# Leakage of third-order distortion into fitted magnification

A straight line fitted to a cubic displacement has a nonzero slope. I want that slope, the error left after the line is removed, and the reason why the fit reports a magnification where the centre of the field has none.

## Premises and conventions

I measure $x$ along the exposure slit from its centre, in wafer coordinates, so that the slit covers $-a\le x\le a$ with $a>0$. The displacement $d(x)$ is the actual position of an image point minus its intended position, counted positive towards $+x$. My premises are these.

1. The displacement along the slit is
$$d(x)=T_0+M_0x+kx^3 ,$$
with real constants $T_0$, $M_0$ and $k$. The reading error of the marks is set to zero.
2. The fitted model is $T+Mx$, with a translation $T$ and a magnification error $M$.
3. The fit is unweighted least squares, and the samples cover the slit uniformly and densely. Sums over samples then become the average
$$\langle f\rangle=\frac{1}{2a}\int_{-a}^{a}f(x)\,dx .$$

With these conventions $M_0=d'(0)$ is the local magnification error at the slit centre. A positive $M$ means an enlarged image. Both are pure numbers, and 1 nm/mm equals $10^{-6}$. The constant $k$ has the dimension of an inverse length squared.

## The quantity to minimise

The fit minimises the mean square difference
$$J(T,M)=\left\langle\left(d(x)-T-Mx\right)^2\right\rangle .$$
I write $\tau=T-T_0$ and $\mu=M-M_0$ for the departures of the fitted coefficients from the polynomial ones. The difference inside the bracket becomes $kx^3-\tau-\mu x$, and its square expands to
$$k^2x^6+\tau^2+\mu^2x^2-2k\tau x^3-2k\mu x^4+2\tau\mu x .$$

The interval is symmetric about zero, so the averages of the odd powers $x$ and $x^3$ vanish. For the even powers
$$\langle x^{2p}\rangle=\frac{1}{2a}\cdot\frac{2a^{2p+1}}{2p+1}=\frac{a^{2p}}{2p+1},$$
which gives
$$\langle x^2\rangle=\frac{a^2}{3},\qquad \langle x^4\rangle=\frac{a^4}{5},\qquad \langle x^6\rangle=\frac{a^6}{7}.$$
Therefore
$$J=\frac{k^2a^6}{7}+\tau^2+\frac{a^2}{3}\mu^2-\frac{2ka^4}{5}\mu .$$
The translation and the magnification no longer share a term, so I can treat them separately.

## Completing the square

I factor $a^2/3$ out of the two terms that contain $\mu$:
$$\frac{a^2}{3}\mu^2-\frac{2ka^4}{5}\mu
=\frac{a^2}{3}\left(\mu^2-\frac{6ka^2}{5}\mu\right)
=\frac{a^2}{3}\left(\mu-\frac{3ka^2}{5}\right)^2-\frac{3k^2a^6}{25}.$$
The constants combine as
$$\frac17-\frac{3}{25}=\frac{25-21}{175}=\frac{4}{175},$$
so that
$$J=\tau^2+\frac{a^2}{3}\left(\mu-\frac{3ka^2}{5}\right)^2+\frac{4k^2a^6}{175}.$$

The first two terms are squares with positive coefficients. Their sum has its smallest value, zero, at one point: $\tau=0$ and $\mu=3ka^2/5$. The least-squares solution is thus unique,
$$T=T_0,\qquad \boxed{M=M_0+\frac35\,ka^2}.$$

The translation is recovered unchanged. The magnification carries the leakage $\tfrac35ka^2$, which has the sign of $k$. For a purely cubic displacement, $T_0=M_0=0$, the whole fitted magnification is leakage.

## The error that remains

The last term of $J$ is the mean square error at the minimum. Since $175=25\cdot7$, its root is
$$\boxed{r_{\mathrm{rms}}=\frac{2|k|a^3}{5\sqrt7}}.$$
This is the rms displacement left after the fitted line has been subtracted. It does not depend on $T_0$ or $M_0$, because the line absorbs both.

The remainder itself is
$$r(x)=d(x)-T-Mx=k\left(x^3-\frac35a^2x\right).$$
With the Legendre polynomial $P_3(u)=\tfrac12(5u^3-3u)$ this reads
$$r(x)=\frac25\,ka^3\,P_3\!\left(\frac{x}{a}\right).$$
The form gives an independent route to the rms. The norm $\int_{-1}^{1}P_3^2\,du=2/7$ makes the average of $P_3^2$ over the slit equal to $1/7$, and the factor $\tfrac25|k|a^3$ multiplies its root $1/\sqrt7$.

To find the largest remainder I differentiate:
$$r'(x)=3k\left(x^2-\frac{a^2}{5}\right).$$
For $k\neq0$ the stationary points lie at $x=\pm a/\sqrt5$. At the positive one
$$r\!\left(\frac{a}{\sqrt5}\right)=ka^3\left(\frac{1}{5\sqrt5}-\frac{3}{5\sqrt5}\right)=-\frac{2ka^3}{5\sqrt5},$$
while at the slit edge
$$r(a)=\frac25ka^3 .$$
A continuous function on a closed interval takes its largest magnitude at an end or at an interior stationary point. The edge value is larger in magnitude by the factor $\sqrt5$, so the largest remaining error sits at the two slit edges.

## What the linear correction achieves

I now take $T_0=M_0=0$ and apply a correction that adds $-Mx$ to the displacement. Before the correction the rms displacement is
$$\sqrt{k^2\langle x^6\rangle}=\frac{|k|a^3}{\sqrt7}.$$
Afterwards it is $2/5$ of that. The mean square falls to $4/25$ of its starting value, so the line removes the fraction $21/25$ of the mean square displacement.

The improvement of the average has a local cost. Before the correction the slope at the centre is zero. Afterwards it is
$$r'(0)=-\frac35ka^2 .$$
The correction therefore puts a magnification error of opposite sign into the centre of the slit, in exchange for a smaller displacement at the edges.

## Why a field without central magnification reports one

The fitted magnification can be written as an average of the local slope $d'(x)$. Setting $\partial J/\partial M=0$ and using $\langle x\rangle=0$ gives
$$M=\frac{\langle x\,d\rangle}{\langle x^2\rangle}=\frac{3}{2a^3}\int_{-a}^{a}x\,d(x)\,dx .$$
I integrate by parts and choose $-(a^2-x^2)/2$ as the antiderivative of $x$. It vanishes at both ends, so no boundary term survives:
$$M=\int_{-a}^{a}w(x)\,d'(x)\,dx,\qquad w(x)=\frac{3(a^2-x^2)}{4a^3}.$$
The weight $w$ is nonnegative on the slit, and its integral is 1. The fit thus reports a weighted mean of the local magnification, with the greatest weight at the centre and zero weight at the edges.

For my displacement $d'(x)=M_0+3kx^2$. The weighted mean of $x^2$ is
$$\int_{-a}^{a}w(x)\,x^2\,dx=\frac{3}{4a^3}\left(\frac{2a^5}{3}-\frac{2a^5}{5}\right)=\frac{a^2}{5},$$
and $3k\cdot a^2/5$ is the leakage found above. The cubic term has a local slope of one sign everywhere except at $x=0$, so its weighted mean cannot vanish when $k\neq0$.

The same formula shows what an added quadratic displacement $qx^2$ would do. Its slope $2qx$ is odd and $w$ is even, so it contributes nothing to $M$.

## A finite row of marks

To see what dense sampling contributes, I divide the slit into $N\ge2$ equal cells and put one mark at the centre of each:
$$x_j=\frac{a}{N}m_j,\qquad m_j=2j-N-1,\qquad j=1,\dots,N .$$
The row is symmetric about zero, so the sums of $x_j$ and $x_j^3$ vanish. The square is completed as before, now with sums in place of integrals, and the fitted magnification is
$$M_N=M_0+k\,\frac{\sum_jx_j^4}{\sum_jx_j^2}.$$

The two sums follow from
$$\sum_jm_j^2=\frac{N(N^2-1)}{3},\qquad \sum_jm_j^4=\frac{N(N^2-1)(3N^2-7)}{15}.$$
I prove them by induction in steps of two. Going from $N$ to $N+2$ adds the two outer values $m=\pm(N+1)$, so the sums must grow by $2(N+1)^2$ and $2(N+1)^4$. The first formula grows by
$$\frac{N+1}{3}\left[(N+2)(N+3)-N(N-1)\right]=\frac{N+1}{3}(6N+6)=2(N+1)^2 .$$
The second grows by
$$\frac{N+1}{15}\left[(N+2)(N+3)(3N^2+12N+5)-N(N-1)(3N^2-7)\right].$$
The square bracket reduces to $30N^3+90N^2+90N+30=30(N+1)^3$, which gives the required $2(N+1)^4$. For $N=1$ both sums are 0, and for $N=2$ both are 2, in agreement with the formulas. This covers odd and even $N$.

The ratio of the sums is $(3N^2-7)/5$, and the scale factor $a^2/N^2$ turns it into
$$M_N=M_0+\frac35ka^2\left(1-\frac{7}{3N^2}\right).$$
As $N$ grows without bound, the leakage tends to $\tfrac35ka^2$. At finite $N$ this placement of marks gives a leakage smaller in magnitude by the fraction $7/(3N^2)$.

## Separating the two contributions

A single fitted slope cannot distinguish $M_0$ from $\tfrac35ka^2$. Two fits over different widths can. If I restrict the dense samples to $|x|\le b$ with $0<b<a$, the derivation holds with $b$ in place of $a$:
$$M(b)=M_0+\frac35kb^2 .$$
Subtracting the two slopes eliminates $M_0$:
$$k=\frac{5\left[M(a)-M(b)\right]}{3(a^2-b^2)} .$$
Eliminating $k$ instead gives
$$M_0=\frac{a^2M(b)-b^2M(a)}{a^2-b^2}.$$

Another way is to fit $T+Mx+Kx^3$ over the full slit. The choice $T=T_0$, $M=M_0$, $K=k$ makes the squared error zero. No other choice does, because a polynomial that vanishes on an interval has all coefficients zero. The leakage then disappears from $M$.

The meaning of the linear coefficient depends on the basis, however. If I fit $T+Mx+CP_3(x/a)$, the identity
$$kx^3=\frac35ka^2x+\frac25ka^3P_3\!\left(\frac{x}{a}\right)$$
gives $M=M_0+\tfrac35ka^2$ and $C=\tfrac25ka^3$. Both three-term models describe the same displacement, but their coefficients of $x$ differ by the leakage. A magnification must therefore be quoted together with the basis in which it was fitted.

## Numerical illustration: mirror heating across the slit

I model an extreme-ultraviolet scanner with a slit 26 mm wide, so $a=$ 13 mm. The model represents the heating of its mirrors by a purely cubic displacement, with $T_0=M_0=0$ and an assumed value $ka^3=$ 1 nm at the positive slit edge. This fixes $k=$ 4.55 × 10⁻⁴ nm/mm³. The numbers below belong to this model.

The fitted magnification is
$$M=\frac35ka^2 ,$$
or 0.0462 nm/mm, which is 0.0462 parts per million. The local magnification error at the slit centre is zero, so all of this is leakage.

The plot below shows the cubic displacement, the fitted line and their difference $r(x)$ across the slit, for $a=$ 13 mm and $ka^3=$ 1 nm. The cubic curve is flat at the centre, yet the line fitted to it is tilted. The remainder therefore slopes the opposite way at the centre, and it is largest in magnitude at the two edges.

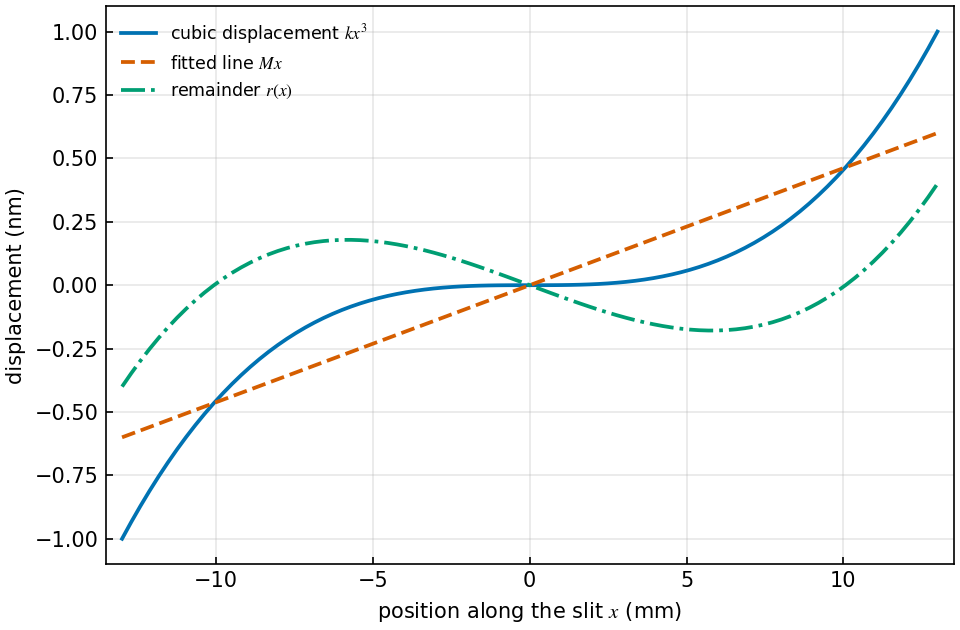

The rms displacement is 0.378 nm before the line is subtracted and 0.151 nm afterwards. The table follows the displacement from the centre to the positive edge. On the negative side all displacements change sign.

| Position | $x$ (mm) | $kx^3$ (nm) | $Mx$ (nm) | Remainder (nm) |
|---|---:|---:|---:|---:|
| centre | 0 | 0 | 0 | 0 |
| $a/\sqrt5$ | 5.81 | 0.0894 | 0.268 | −0.179 |
| $a\sqrt{3/5}$ | 10.1 | 0.465 | 0.465 | 0 |
| edge | 13 | 1 | 0.600 | 0.400 |

With 13 marks at the centres of equal cells, the pitch is 2.0 mm and the fitted magnification becomes 0.0455 nm/mm. Relative to dense sampling it is lower by 1.38 percent.

A dense fit restricted to the central half of the slit, $b=a/2$, gives 0.0115 nm/mm, a quarter of the full-slit value. Inserting both slopes into the two-width formulas returns $M_0=0$ and the value of $k$ above, which identifies the fitted magnification as leakage from the cubic heating term.